# Surface-induced lamellar order above the order-disorder transition

## Problem

A melt of symmetric AB diblock copolymer fills a film $0<z<L$ between two laterally uniform brushes. The order parameter $\psi(z)=\phi_A(z)-\tfrac12$ is the excess volume fraction of A. The melt is on the disordered side of its mean-field spinodal.

(a) Find the profile induced by one brush in a half-space, its wavenumber $k$ and its decay length $\xi$.

(b) Find the limit of $\xi$ at the spinodal.

(c) Find the profile in a film whose lower brush attracts A and whose upper brush attracts B equally strongly. Evaluate it for $L=2\xi$. The model parameters are an assumed bulk period $2\pi/q_0=$ 28 nm, an assumed distance from the spinodal $\tau/q_0^4=$ 0.04, and an assumed surface field $h/q_0^3=$ 0.02.

## Premises and conventions

1. The composition depends on $z$ alone, and the free energy is kept to second order in $\psi$.
2. In bulk, a Fourier mode of wavenumber $q$ has the free-energy kernel $\tau+(q^2-q_0^2)^2$, with $q_0>0$ and $\tau>0$. The kernel has its minimum value $\tau$ at $q=q_0$, so $\tau=0$ is the mean-field spinodal.
3. In the film, $q^2$ is replaced by $-d^2/dz^2$, and each brush acts through a field on the composition at its surface. Per unit area,

$$
\frac{F}{K}=\frac12\int_0^L\left[\tau\psi^2+w^2\right]dz-h\,\psi(0)+h\,\psi(L),\qquad w\equiv\psi''+q_0^2\psi .
$$

Here $K>0$ is a constant, primes denote $d/dz$, and $h>0$ means that the lower brush attracts A and the upper one B. Writing the gradient part as the square $w^2$ fixes the surface terms of the model.

4. In the half-space problem the upper brush is absent, and $\psi\to0$ for $z\to\infty$.

## Solution

### Step 1: Equation and boundary conditions

Vary $\psi$ by $\delta\psi$. The integral changes by

$$
\int_0^L\left[\tau\psi\,\delta\psi+w\,(\delta\psi''+q_0^2\delta\psi)\right]dz .
$$

Two integrations by parts turn this into

$$
\int_0^L\left[\tau\psi+w''+q_0^2w\right]\delta\psi\,dz+\left[w\,\delta\psi'-w'\,\delta\psi\right]_0^L .
$$

Since $\delta\psi$ is arbitrary inside the film, stationarity requires

$$
\left(\frac{d^2}{dz^2}+q_0^2\right)^2\psi+\tau\psi=0 .
$$

The values of $\delta\psi$ and $\delta\psi'$ at the surfaces are also free. Adding the variation of the field terms, $-h\,\delta\psi(0)+h\,\delta\psi(L)$, gives

$$
w(0)=w(L)=0,\qquad w'(0)=w'(L)=h .
$$

For the half-space, the conditions at $z=0$ remain and those at $L$ are replaced by decay.

A stationary profile is the unique minimum. If $\eta$ is added to it, the linear terms cancel and $F/K$ rises by $\tfrac12\int[\tau\eta^2+(\eta''+q_0^2\eta)^2]dz$, which is positive for every nonzero $\eta$ because $\tau>0$.

### Step 2: Wavenumber and decay length

Insert $\psi=e^{iqz}$. The equation becomes $(q^2-q_0^2)^2=-\tau$, so

$$
q^2=q_0^2\pm i\sqrt\tau .
$$

Write a root as $q=k+i\kappa$ with $k,\kappa>0$, which belongs to the upper sign. The real and imaginary parts give

$$
k^2-\kappa^2=q_0^2,\qquad 2k\kappa=\sqrt\tau .
$$

The squared modulus of $q$ equals the modulus of $q^2$:

$$
k^2+\kappa^2=\sqrt{q_0^4+\tau}.
$$

Half the sum and half the difference of the two relations for $k^2$ and $\kappa^2$ are

$$
k^2=\frac{\sqrt{q_0^4+\tau}+q_0^2}{2},\qquad
\kappa^2=\frac{\sqrt{q_0^4+\tau}-q_0^2}{2}.
$$

The four roots are $\pm k\pm i\kappa$. Decay for $z\to\infty$ requires a positive imaginary part, which leaves $\pm k+i\kappa$. Their general real combination is

$$
\boxed{\psi(z)=A\,e^{-z/\xi}\cos(kz+\varphi),\qquad
\frac1\xi=\kappa=\left[\frac{\sqrt{q_0^4+\tau}-q_0^2}{2}\right]^{1/2}}
$$

### Step 3: Amplitude and phase at one brush

Differentiating the profile twice gives

$$
\psi''=(\kappa^2-k^2)\psi+2k\kappa A e^{-\kappa z}\sin(kz+\varphi).
$$

With $k^2-\kappa^2=q_0^2$ and $2k\kappa=\sqrt\tau$, this means

$$
w=\sqrt\tau\,A\,e^{-\kappa z}\sin(kz+\varphi).
$$

The condition $w(0)=0$ gives $\sin\varphi=0$. Choose $\varphi=0$, since the other choice, $\varphi=\pi$, only reverses the sign of $A$. Then $w'(0)=\sqrt\tau\,kA=h$, so

$$
A=\frac{h}{k\sqrt\tau},\qquad \varphi=0 .
$$

The brush that attracts A therefore has a maximum of the cosine factor at its surface.

### Step 4: Limit at the spinodal

From $2k\kappa=\sqrt\tau$,

$$
\xi=\frac1\kappa=\frac{2k}{\sqrt\tau}.
$$

As $\tau\to0^+$ at fixed $q_0$, the formula for $k^2$ gives $k\to q_0$. Hence

$$
\boxed{\xi\simeq\frac{2q_0}{\sqrt\tau}\qquad(\tau\to0^+)}
$$

in the sense that the ratio of the two sides tends to 1. The decay length diverges while the wavelength $2\pi/k$ tends to the bulk period $2\pi/q_0$. At fixed $h$ the amplitude $A$ also diverges as $\tau^{-1/2}$, so the limit is taken within the quadratic model.

### Step 5: Film between opposite brushes

In a film of finite thickness, growing and decaying solutions both occur. Consider

$$
u(z)=\cos(kz)\cosh[\kappa(L-z)].
$$

Two differentiations and the relations of Step 2 give

$$
u''+q_0^2u=\sqrt\tau\,\sin(kz)\sinh[\kappa(L-z)] .
$$

Applying $d^2/dz^2+q_0^2$ once more gives $-\tau u$, so $u$ solves the equation of Step 1. Its mirror image $v(z)=u(L-z)$ does too, because the equation contains even derivatives alone.

The opposite fields call for a profile that is odd about the midplane. Set $\psi=N(u-v)$. Then

$$
w=N\sqrt\tau\left\{\sin(kz)\sinh[\kappa(L-z)]-\sinh(\kappa z)\sin[k(L-z)]\right\}.
$$

This vanishes at both surfaces. Its slope is the same at both:

$$
w'(0)=w'(L)=N\sqrt\tau\,[k\sinh(\kappa L)-\kappa\sin(kL)] .
$$

Setting the slope equal to $h$ determines $N$, and

$$
\boxed{\psi(z)=\frac{h}{\sqrt\tau}\,
\frac{\cos(kz)\cosh[\kappa(L-z)]-\cosh(\kappa z)\cos[k(L-z)]}
{k\sinh(\kappa L)-\kappa\sin(kL)}}
$$

The denominator is positive, since $k\sinh(\kappa L)>k\kappa L>\kappa\sin(kL)$. By the uniqueness shown in Step 1, this is the equilibrium profile.

Incompressible symmetric diblocks also require $\int_0^L\psi\,dz=0$. The odd profile meets this condition, so it remains the minimum when the condition is imposed.

For $L\to\infty$ at fixed $z$, the ratio $\cosh[\kappa(L-z)]/\sinh(\kappa L)$ tends to $e^{-\kappa z}$ and the other term in the numerator drops out relative to $\sinh(\kappa L)$. The result of Step 3 is recovered.

### Step 6: Numerical illustration for $L=2\xi$

The assumed parameters give:

- decay length $\xi=$ 44.78 nm, against 44.56 nm from the limiting form $2q_0/\sqrt\tau$;
- film thickness $L=2\xi=$ 89.6 nm;
- wavelength $\lambda=2\pi/k=$ 27.86 nm.

With $\kappa L=2$, the film formula and the half-space formula give these compositions:

| Position $z$ | $\psi$ in the film | $\psi$ at a single brush |
|---|---:|---:|
| $0$ | 0.0998 | 0.0995 |
| $\lambda/2$ | −0.0724 | −0.0729 |
| $\lambda$ | 0.0520 | 0.0534 |

The A volume fraction is $\tfrac12+\psi(0)=$ 0.600 at the lower brush and, by the odd symmetry, $\tfrac12-\psi(0)=$ 0.400 at the upper brush. Between the A-rich regions at $z=0$ and $z=\lambda$ lies a B-rich region at $z=\lambda/2$. The two selective brushes thus induce layers parallel to the film in a model melt whose bulk is disordered.

The order parameter $\psi$ is plotted against the position $z$ for the film with $L=2\xi$ and for a single brush at $z=0$, both with $2\pi/q_0=$ 28 nm, $\tau/q_0^4=$ 0.04 and $h/q_0^3=$ 0.02. The film profile is odd about the midplane and reaches equal and opposite values at the two brushes, whereas the oscillation at a single brush dies away with distance from it.

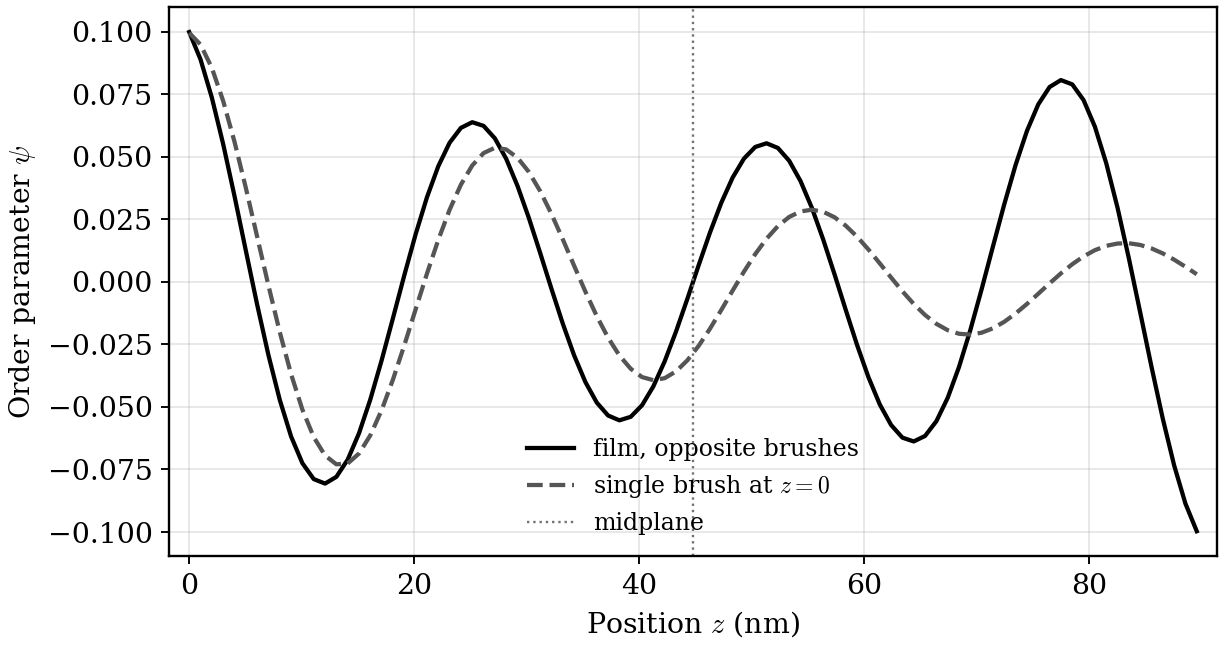

